## Isothermal viscous throughput of a long tube

The throughput of a gas line is $Q=p\dot V$, the pressure times the volume crossing a section per unit time. For an ideal gas at temperature $T$ it measures the molecular flow rate $J$, because $Q=k_BT\,J$. In steady isothermal flow $J$ is the same at every section, and so is $Q$, while $p$ falls and $\dot V$ rises along the line.

Let a straight circular tube of inner radius $a$ and length $L$ run from $x=0$, where the pressure is $p_1$, to $x=L$, where it is $p_2<p_1$. The gas has viscosity $\eta$, independent of pressure, and the axial velocity is $u(r,x)$. For slow, laminar, fully developed flow the result is

$$Q=\frac{\pi a^4\,(p_1^2-p_2^2)}{16\,\eta L}.$$

With the conductance defined as $C=Q/(p_1-p_2)$ and the mean pressure as $\bar p=(p_1+p_2)/2$, the factorisation $p_1^2-p_2^2=2\bar p\,(p_1-p_2)$ gives

$$C=\frac{\pi a^4}{8\,\eta L}\,\bar p .$$

At fixed $a$, $L$ and $\eta$ the conductance is proportional to the mean pressure.

Both derivations below use these premises:

- The gas is ideal and has one temperature throughout.
- The gas is a continuum and does not slip at the wall, so $u(a,x)=0$.
- The tube is long compared with its radius. The pressure is then taken as uniform over each section, radial velocities are dropped, and viscous stresses from axial velocity gradients are dropped beside those from radial ones.
- The flow is slow enough for the inertia of the gas to be dropped.
- End losses are dropped, so $p_1$ and $p_2$ are also the pressures of the vessels joined by the tube.

### First derivation: balance of forces

Consider the gas inside a coaxial cylinder of radius $r<a$ between $x$ and $x+dx$. The pressures on its two faces give a net axial force $-\pi r^2\,(dp/dx)\,dx$. The surrounding gas exerts the viscous force $2\pi r\,dx\,\eta\,\partial u/\partial r$ on the curved surface. Without inertia the two add to zero:

$$\eta\,\frac{\partial u}{\partial r}=\frac r2\,\frac{dp}{dx}.$$

Steady conservation of mass without radial velocity requires $\partial(\rho u)/\partial x=0$ at each $r$. The density $\rho$ is proportional to $p$ at constant temperature, so the throughput density

$$j(r)=p(x)\,u(r,x)$$

does not depend on $x$. Multiplying the force balance by $p$, which does not depend on $r$, gives

$$\eta\,\frac{dj}{dr}=\frac r2\,p\,\frac{dp}{dx}=\frac r4\,\frac{d(p^2)}{dx}.$$

The left side is independent of $x$. Integration over the whole length of the tube therefore gives

$$\eta L\,\frac{dj}{dr}=-\frac r4\,(p_1^2-p_2^2).$$

The pressure profile has dropped out, and only the end pressures remain. Integrating inward from the wall, where $j(a)=0$, yields

$$j(r)=\frac{p_1^2-p_2^2}{8\,\eta L}\,(a^2-r^2).$$

The throughput is the integral of $j$ over the section. With

$$\int_0^a (a^2-r^2)\,2\pi r\,dr=\frac{\pi a^4}{2}$$

it becomes

$$Q=\frac{p_1^2-p_2^2}{8\,\eta L}\cdot\frac{\pi a^4}{2}=\frac{\pi a^4(p_1^2-p_2^2)}{16\,\eta L}.$$

### Second derivation: Onsager's variational principle

This route replaces the force balance by a statement about free energy. Onsager's principle applies to an isothermal system without inertia whose dissipation is quadratic in the rates. For a given instantaneous state, the actual rates minimise

$$\mathcal R=\Phi+\dot F,$$

where $\Phi$ is half the dissipated power and $\dot F$ is the rate of change of the free energy. Here the state is the pressure distribution $p(x)$, and the rates are the velocities $u(r,x)$.

**Free energy.** Let the tube join two vessels of fixed volume, large enough for their pressures to stay at $p_1$ and $p_2$. The chemical potential of the ideal gas is $\mu=k_BT\ln p$ plus a function of temperature. Molecules leave the first vessel at the rate $J(0)$, enter the second at the rate $J(L)$, and accumulate in the tube at the rate $-\partial J/\partial x$ per unit length. Hence

$$\dot F=-\mu_1J(0)+\mu_2J(L)-\int_0^L\mu\,\frac{\partial J}{\partial x}\,dx=\int_0^L J\,\frac{\partial\mu}{\partial x}\,dx,$$

where the last step is an integration by parts. Since $J=p\dot V/(k_BT)$ and $\partial\mu/\partial x=(k_BT/p)\,\partial p/\partial x$, the integrand is $g\dot V$ with $g=\partial p/\partial x$.

**Dissipation.** Shear dissipates the power $\eta(\partial u/\partial r)^2$ per unit volume. Per unit length of tube, the function to be minimised is therefore

$$\mathcal R_x=\pi\eta\int_0^a r\left(\frac{\partial u}{\partial r}\right)^2dr+2\pi g\int_0^a r\,u\,dr .$$

**Minimum.** Because $u(a)=0$, integration by parts turns the second integral into $-\tfrac12\int_0^a r^2(\partial u/\partial r)\,dr$. Completing the square then gives

$$\mathcal R_x=\pi\eta\int_0^a r\left(\frac{\partial u}{\partial r}-\frac{g\,r}{2\eta}\right)^2dr-\frac{\pi a^4g^2}{16\,\eta}.$$

The integral cannot be negative, and it vanishes for $\partial u/\partial r=gr/(2\eta)$. The minimum is thus $-\pi a^4g^2/(16\eta)$.

The volume flow follows from this minimum value without a further integration over the velocity profile. Replace the minimising velocity $u$ by $\lambda u$. The dissipative term scales as $\lambda^2$ and the free-energy term as $\lambda$, so stationarity at $\lambda=1$ requires $2\Phi_x+g\dot V=0$, where $\Phi_x$ is the dissipative term of $\mathcal R_x$. The minimum therefore equals $\Phi_x+g\dot V=\tfrac12g\dot V$. Equating the two expressions for it gives

$$\dot V=-\frac{\pi a^4}{8\,\eta}\,\frac{\partial p}{\partial x},\qquad
Q=p\dot V=-\frac{\pi a^4}{16\,\eta}\,\frac{\partial (p^2)}{\partial x}.$$

For $g=0$ the minimising velocity is zero, and the same law holds.

**Conservation along the tube.** A unit length of tube holds $\pi a^2p/(k_BT)$ molecules. Their conservation reads $\pi a^2\,\partial p/\partial t=-\partial Q/\partial x$, or

$$\frac{\partial p}{\partial t}=\frac{a^2}{16\,\eta}\,\frac{\partial^2(p^2)}{\partial x^2}.$$

In the steady state the left side is zero, so $p^2$ is linear in $x$:

$$p^2(x)=p_1^2-(p_1^2-p_2^2)\,\frac xL .$$

Its slope is $-(p_1^2-p_2^2)/L$, and insertion into the law for $Q$ gives

$$Q=\frac{\pi a^4(p_1^2-p_2^2)}{16\,\eta L}.$$

The stationarity condition also fixes the total dissipated power. It equals $-\dot F$, and with constant $Q$ this is

$$P=-\int_0^L\frac Qp\,\frac{dp}{dx}\,dx=Q\ln\frac{p_1}{p_2}.$$

### A silane delivery line

Consider a tube with an inner diameter of 6 mm and a length of 2 m at 300 K. The inlet is at 2000 Pa, or 20 mbar, and the outlet at 1600 Pa. The model gas has the molecular mass of silane, 32.1 amu, and an assumed viscosity of 1.2 × 10⁻⁵ Pa s. The numbers below belong to this model.

| Quantity | Expression | Value |
|---|---|---|
| Throughput | $Q$ | 0.954 Pa m³/s |
| Molecular flow rate | $Q/(k_BT)$ | 2.30 × 10²⁰ s⁻¹ |
| Conductance | $Q/(p_1-p_2)$ | 0.00239 m³/s |
| Pressure at $x=L/2$ | $\sqrt{(p_1^2+p_2^2)/2}$ | 1811 Pa |
| Dissipated power | $Q\ln(p_1/p_2)$ | 0.213 W |

The pressure halfway along the tube lies above the mean pressure of 1800 Pa, because $p^2$ rather than $p$ is linear in $x$. If both end pressures are halved, the conductance halves and the throughput falls to one quarter, 0.239 Pa m³/s.

The steady pressure profile is compared with a straight line between the same end pressures, for the ratio $p_2/p_1=4/5$ of this line and for a ratio of 1/5 within the same viscous model without inertia. At 4/5 the two nearly coincide, whereas at 1/5 the profile bows clearly above the straight line and steepens towards the outlet.

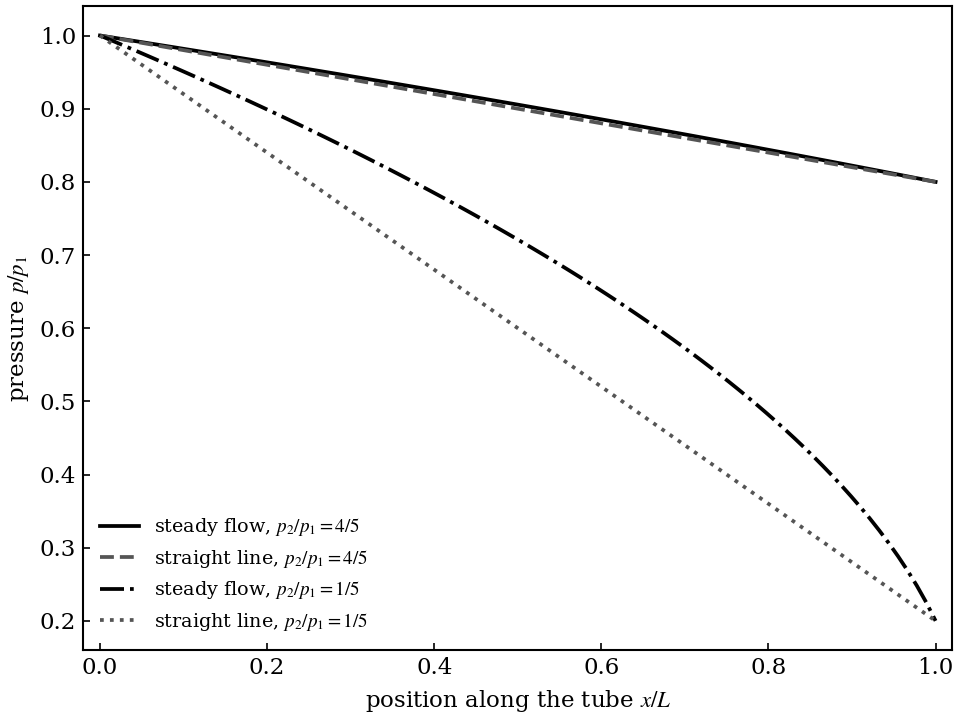

Using the inlet pressure in place of $\bar p$ in the conductance would overestimate the throughput by the fraction $p_1/\bar p-1=(p_1-p_2)/(p_1+p_2)$, here 11.1 percent.

The solution also allows a test of the neglect of inertia. For the parabolic profile the mean of $u^2$ over the section is $\tfrac43\bar u^2$, where $\bar u=Q/(\pi a^2p)$. With $\rho=mp/(k_BT)$ for molecules of mass $m$, the momentum crossing a section per unit time is

$$M=\frac43\,\rho\bar u^2\,\pi a^2=\frac{4mQ^2}{3\pi a^2k_BT\,p}.$$

Its increase per unit length, divided by the driving force $-\pi a^2\,dp/dx$, is

$$\varepsilon=\frac{4mQ^2}{3\pi^2a^4k_BT\,p^2}.$$

This ratio is largest at the outlet, where the pressure is lowest. Its value there is 0.0076, below one hundredth, so for this line the section-averaged inertial force is small compared with the driving force.

### What each route assumes

The two routes share the premises listed at the start. They differ in the physical law that determines the velocity and in the point at which the steady state enters.

| | Balance of forces | Variational principle |
|---|---|---|
| Law that fixes $u$ | Newton's second law without inertia | Onsager's principle for isothermal dissipative motion |
| Role of viscosity | Shear stress $\eta\,\partial u/\partial r$ | Dissipated power $\eta(\partial u/\partial r)^2$ per volume |
| Role of the ideal gas | $\rho\propto p$ | $\mu=k_BT\ln p$ plus a function of $T$, and $J=p\dot V/(k_BT)$ |
| Steady state | Needed from the start, to make $j$ independent of $x$ | Needed at the last step, to make $p^2$ linear in $x$ |
| Order of integration | Along the tube, then over the section | Over the section, then along the tube |

The first route needs no free energy and no chemical potential. It requires a steady flow in which $pu$ is conserved along each line parallel to the axis.

The second route needs no balance of forces. It requires that the dissipation be quadratic in the velocity and that heat exchange hold the gas and both vessels at the same temperature $T$. Its local law for $Q$ also covers pressures that change in time, provided that inertia and radial motion can still be dropped.